# Steady etch rate through the trihydride chain

**Problem.** An exposed silicon atom at a step edge of Si(111) is attacked by atomic hydrogen from a remote plasma. It passes through SiH, SiH$_2$ and SiH$_3$ and leaves as SiH$_4$. The first two conversions are reversible. Find the steady number of silicon atoms removed per site and unit time, show that the steady state is reached from every starting condition, find how the rate responds to the hydrogen flux, and evaluate a model edge.

## 1. Premises and conventions

1. A site is in state 1, 2 or 3 when its exposed silicon atom carries one, two or three hydrogen atoms. The remaining bonds of this atom, three, two or one in number, go to other silicon atoms.
2. The transitions and their rates, each a probability per unit time, are

$$
\mathrm{SiH}\underset{b_2}{\overset{f_1}{\rightleftharpoons}}\mathrm{SiH_2}\underset{b_3}{\overset{f_2}{\rightleftharpoons}}\mathrm{SiH_3}\overset{f_3}{\longrightarrow}\mathrm{SiH_4}.
$$

   The index of a rate names the state that is left. Thus $b_2$ leads from SiH$_2$ to SiH, and $b_3$ from SiH$_3$ to SiH$_2$.
3. The rates are constant in time and depend on the present state of the site alone. Changes on neighbouring silicon atoms are contained in these effective rates and form no separate states.
4. SiH$_4$ leaves at once and does not return. The silicon atom exposed by its departure starts as SiH, without delay. The number of sites is therefore conserved.
5. The forward rates are positive, $f_1,f_2,f_3>0$, and the reverse rates satisfy $b_2,b_3\ge 0$.

Let $p_i(t)$ be the probability that a site is in state $i$, so that $p_1+p_2+p_3=1$. The etch rate per site is the probability per unit time of the last step, $f_3p_3$. Its steady value is called $R$.

## 2. Balance equations

Each probability grows by the transitions into its state and falls by those out of it:

$$
\begin{aligned}
\dot p_1&=-f_1p_1+b_2p_2+f_3p_3,\\
\dot p_2&=f_1p_1-(b_2+f_2)p_2+b_3p_3,\\
\dot p_3&=f_2p_2-(b_3+f_3)p_3 .
\end{aligned}
$$

The term $f_3p_3$ in the first line is the fresh SiH site of premise 4. The three right-hand sides add to zero, so the total probability stays equal to one.

## 3. Steady state

Set the time derivatives to zero. The third equation gives

$$
f_2p_2-b_3p_3=f_3p_3=R .
$$

The first equation gives

$$
f_1p_1-b_2p_2=f_3p_3=R .
$$

The second equation is minus the sum of the other two and adds no condition. The same net current $R$ thus runs through every link of the chain. The populations follow by working backwards from the last link.

**Trihydride.** From $f_3p_3=R$,

$$
p_3=\frac{R}{f_3}.
$$

**Dihydride.** From $f_2p_2=R+b_3p_3$,

$$
p_2=R\left(\frac1{f_2}+\frac{b_3}{f_2f_3}\right).
$$

**Monohydride.** From $f_1p_1=R+b_2p_2$,

$$
p_1=R\left(\frac1{f_1}+\frac{b_2}{f_1f_2}+\frac{b_2b_3}{f_1f_2f_3}\right).
$$

Their sum is one. Division by $R$ gives

$$
\frac1R=\frac1{f_1}+\frac1{f_2}+\frac1{f_3}+\frac{b_2}{f_1f_2}+\frac{b_3}{f_2f_3}+\frac{b_2b_3}{f_1f_2f_3}.
$$

Multiply both sides by $f_1f_2f_3$. The six terms on the right become, in the same order,

$$
f_2f_3+f_1f_3+f_1f_2+b_2f_3+f_1b_3+b_2b_3 .
$$

The second and fifth terms combine to $f_1(b_3+f_3)$, and the fourth and sixth to $b_2(b_3+f_3)$. With the abbreviation

$$
D=f_1f_2+f_1(b_3+f_3)+f_2f_3+b_2(b_3+f_3)
$$

the etch rate per site is

$$
\boxed{R=\frac{f_1f_2f_3}{f_1f_2+f_1(b_3+f_3)+f_2f_3+b_2(b_3+f_3)}}
$$

The populations take the form

$$
p_1=\frac{f_2f_3+b_2(b_3+f_3)}{D},\qquad
p_2=\frac{f_1(b_3+f_3)}{D},\qquad
p_3=\frac{f_1f_2}{D}.
$$

They are positive and add to one. Since the linear equations left no freedom, this steady state is unique.

## 4. Approach to the steady state

Write the balance equations as $\dot{\mathbf p}=K\mathbf p$ with

$$
K=\begin{pmatrix}-f_1&b_2&f_3\\ f_1&-(b_2+f_2)&b_3\\ 0&f_2&-(b_3+f_3)\end{pmatrix}.
$$

The columns of $K$ add to zero, so $\det K=0$. The characteristic polynomial of a $3\times3$ matrix with zero determinant is $\lambda^3-(\mathrm{tr}\,K)\lambda^2+M\lambda$, where $M$ is the sum of the three principal $2\times2$ minors. These minors are

- states 1 and 2: $f_1(b_2+f_2)-f_1b_2=f_1f_2$;
- states 1 and 3: $f_1(b_3+f_3)$;
- states 2 and 3: $(b_2+f_2)(b_3+f_3)-f_2b_3=f_2f_3+b_2(b_3+f_3)$.

Their sum is $M=D$. With $S=f_1+f_2+f_3+b_2+b_3=-\mathrm{tr}\,K$,

$$
\det(\lambda I-K)=\lambda\left(\lambda^2+S\lambda+D\right).
$$

The root $\lambda=0$ is simple because $D>0$, and it belongs to the steady state. The other two roots are

$$
\lambda_\pm=\frac{-S\pm\sqrt{S^2-4D}}{2}.
$$

If they are real, their product $D$ is positive and their sum $-S$ is negative, so both are negative. If they are complex, their real part is $-S/2$. In either case the deviations from the steady state decay. For a double root the decaying exponential may carry a factor linear in $t$, and the product still tends to zero. Hence $f_3p_3(t)\to R$ from every initial distribution.

## 5. Independent derivation from the waiting time

Let $T_i$ be the mean time until SiH$_4$ leaves, counted from state $i$. These times are finite, since the chain has finitely many states and the exit can be reached from each of them.

In state 2 the mean stay is $1/(b_2+f_2)$. The next state is SiH$_3$ with probability $f_2/(b_2+f_2)$ and SiH with probability $b_2/(b_2+f_2)$. Multiplication of the resulting equation for $T_2$ by $b_2+f_2$, and the same argument for the other states, give

$$
\begin{aligned}
f_1T_1&=1+f_1T_2,\\
(b_2+f_2)T_2&=1+f_2T_3+b_2T_1,\\
(b_3+f_3)T_3&=1+b_3T_2 .
\end{aligned}
$$

Rearranged for the differences, these equations read

$$
\begin{aligned}
T_1-T_2&=\frac1{f_1},\\
T_2-T_3&=\frac{1+b_2(T_1-T_2)}{f_2}=\frac1{f_2}+\frac{b_2}{f_1f_2},\\
T_3&=\frac{1+b_3(T_2-T_3)}{f_3}=\frac1{f_3}+\frac{b_3}{f_2f_3}+\frac{b_2b_3}{f_1f_2f_3}.
\end{aligned}
$$

The sum of the three lines is $T_1$, and its six terms are those of $1/R$ in section 3. Each removal starts a new cycle in SiH, and the cycles are independent and equally distributed. By the renewal theorem the long-time number of removals per unit time is $1/T_1$. Therefore

$$
R=\frac1{T_1},
$$

in agreement with the boxed result.

## 6. Limits

**No reverse steps.** For $b_2=b_3=0$,

$$
\frac1R=\frac1{f_1}+\frac1{f_2}+\frac1{f_3}.
$$

The mean waiting times of the three steps add. Every term with a reverse rate in the general $1/R$ is non-negative, so reverse steps never raise $R$ at fixed forward rates.

**Fast removal of the trihydride.** For $f_3\to\infty$ at fixed other rates,

$$
R\to\frac{f_1f_2}{f_1+f_2+b_2}.
$$

The rate $b_3$ drops out because SiH$_3$ leaves before it can revert.

**Slow removal of the trihydride.** For $f_3\to0$ with $b_2,b_3>0$ fixed,

$$
\frac R{f_3}\to\frac{f_1f_2}{f_1f_2+f_1b_3+b_2b_3}.
$$

The right-hand side is the SiH$_3$ population of the chain without etching. There the net currents vanish, so $p_2/p_1=f_1/b_2$ and $p_3/p_2=f_2/b_3$, and normalisation yields this fraction.

## 7. Response to the hydrogen flux

Two further premises are needed. Each forward step is triggered by an arriving hydrogen atom, so that $f_i=\sigma_i\Phi$, where $\Phi$ is the number of atoms arriving per area and time and $\sigma_i$ is a constant reaction area. The reverse rates are thermal and do not depend on $\Phi$. Insertion into $1/R$ gives

$$
\frac1R=\frac{c_1}{\Phi}+\frac{c_2}{\Phi^2}+\frac{c_3}{\Phi^3},
$$

with

$$
c_1=\frac1{\sigma_1}+\frac1{\sigma_2}+\frac1{\sigma_3},\qquad
c_2=\frac{b_2}{\sigma_1\sigma_2}+\frac{b_3}{\sigma_2\sigma_3},\qquad
c_3=\frac{b_2b_3}{\sigma_1\sigma_2\sigma_3}.
$$

The local reaction order is $m=d\ln R/d\ln\Phi=-d\ln(1/R)/d\ln\Phi$. Each power $\Phi^{-k}$ contributes a factor $k$, hence

$$
m=\frac{c_1\Phi^{-1}+2c_2\Phi^{-2}+3c_3\Phi^{-3}}{c_1\Phi^{-1}+c_2\Phi^{-2}+c_3\Phi^{-3}} .
$$

This is a weighted mean of 1, 2 and 3. For $b_2,b_3>0$ all weights are positive and $1<m<3$. At high flux $R\to\Phi/c_1$, and at low flux $R\to\Phi^3/c_3$. In the second limit a site must gain three hydrogen atoms against two reverse steps. Integration of $m$ over $\ln\Phi$ shows that a doubled flux raises $R$ by a factor between 2 and 8.

## 8. Numerical illustration: a model Si(111) step edge

**Arrival rate.** Let the hydrogen atoms near the edge have number density $n$, mass $m_{\mathrm H}$ and a Maxwell distribution at temperature $T$. Half of the atoms approach the surface. The flux is their density $n/2$ times the mean of their velocity component $v$ towards the surface:

$$
\Phi=n\int_0^\infty v\sqrt{\frac{m_{\mathrm H}}{2\pi k_{\mathrm B}T}}\;e^{-m_{\mathrm H}v^2/(2k_{\mathrm B}T)}\,dv
=n\sqrt{\frac{k_{\mathrm B}T}{2\pi m_{\mathrm H}}}.
$$

A site of area $A$ receives $A\Phi$ atoms per unit time. If an arrival in state $i$ causes the forward step with probability $s_i$, then $f_i=s_iA\Phi$ and $\sigma_i=s_iA$.

**Inputs.** The gas temperature is 300 K and the atomic mass is 1.008 amu. The following are assumed parameters of the model:

- hydrogen-atom density $n$ = 10¹² cm$^{-3}$ and site area $A$ = 0.1 nm$^2$;
- reaction probabilities $s_1$ = 0.02, $s_2$ = 0.05 and $s_3$ = 0.03;
- reverse rates $b_2$ = 2 s$^{-1}$ and $b_3$ = 1 s$^{-1}$, at one fixed surface temperature.

**Rates.** The flux is 6.28 × 10¹⁶ cm$^{-2}$ s$^{-1}$, which brings 62.8 atoms per second to each site. The forward rates and the steady populations are

| State | Forward rate (s$^{-1}$) | Population |
|---|---:|---:|
| SiH | 1.26 | 0.607 |
| SiH$_2$ | 3.14 | 0.188 |
| SiH$_3$ | 1.88 | 0.205 |

**Etch rate.** The denominator is $D$ = 19.2 s$^{-2}$. The boxed formula gives

$R$ = 0.386 s$^{-1}$ per site,

or one silicon atom removed per site every 2.59 s on average. Without the reverse steps the same forward rates would give 0.607 s$^{-1}$. The reverse steps thus reduce the rate to a fraction 0.635 of that value.

**Approach to the steady state.** Here $S^2>4D$, so both decay constants are real. The slower one is $(S-\sqrt{S^2-4D})/2$ = 3.13 s$^{-1}$, with a decay time of 0.320 s.

**Flux response.** The local reaction order is $m$ = 1.47. Doubling the hydrogen-atom density, with the reaction probabilities and reverse rates unchanged, multiplies the etch rate by 2.53. This lies between the bounds 2 and 8 of section 7. These values belong to the model edge defined by the assumed parameters.

The full etch rate $R$ is compared with its limits $\Phi/c_1$ and $\Phi^3/c_3$ as the hydrogen-atom density $n$ varies, with the gas temperature of 300 K, the site area, the reaction probabilities and the reverse rates held at the values above. The rate follows the cubic limit at low density and approaches the linear one at high density, staying below both throughout. The model edge, at $n$ = 10¹² cm$^{-3}$, lies in the transition between them.

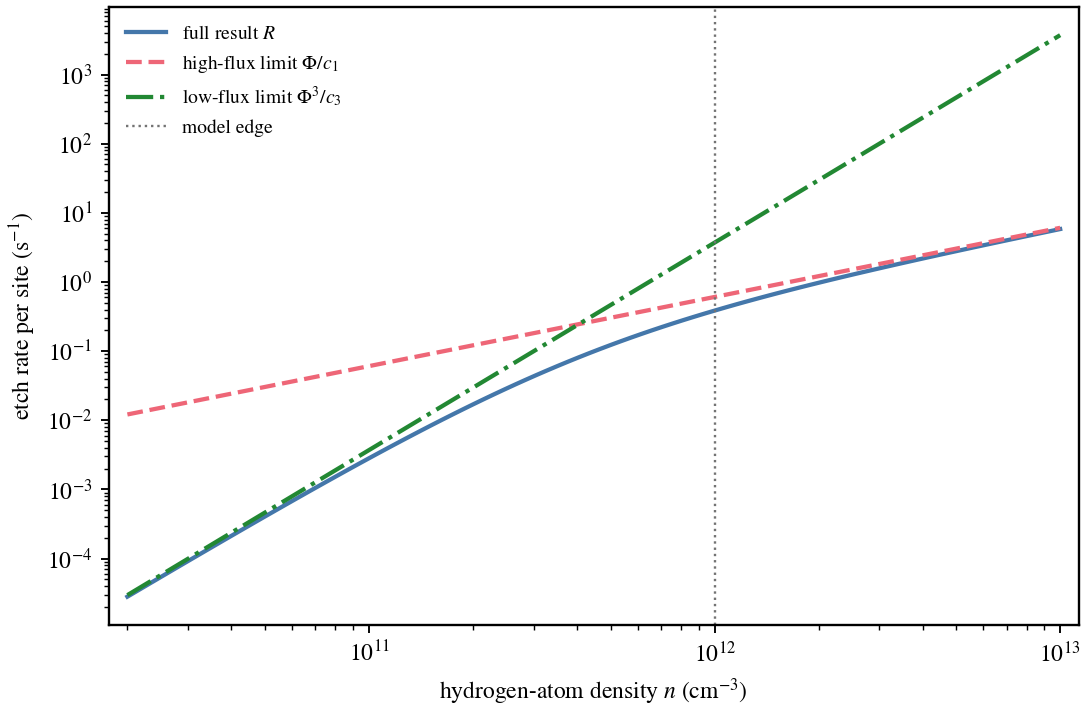

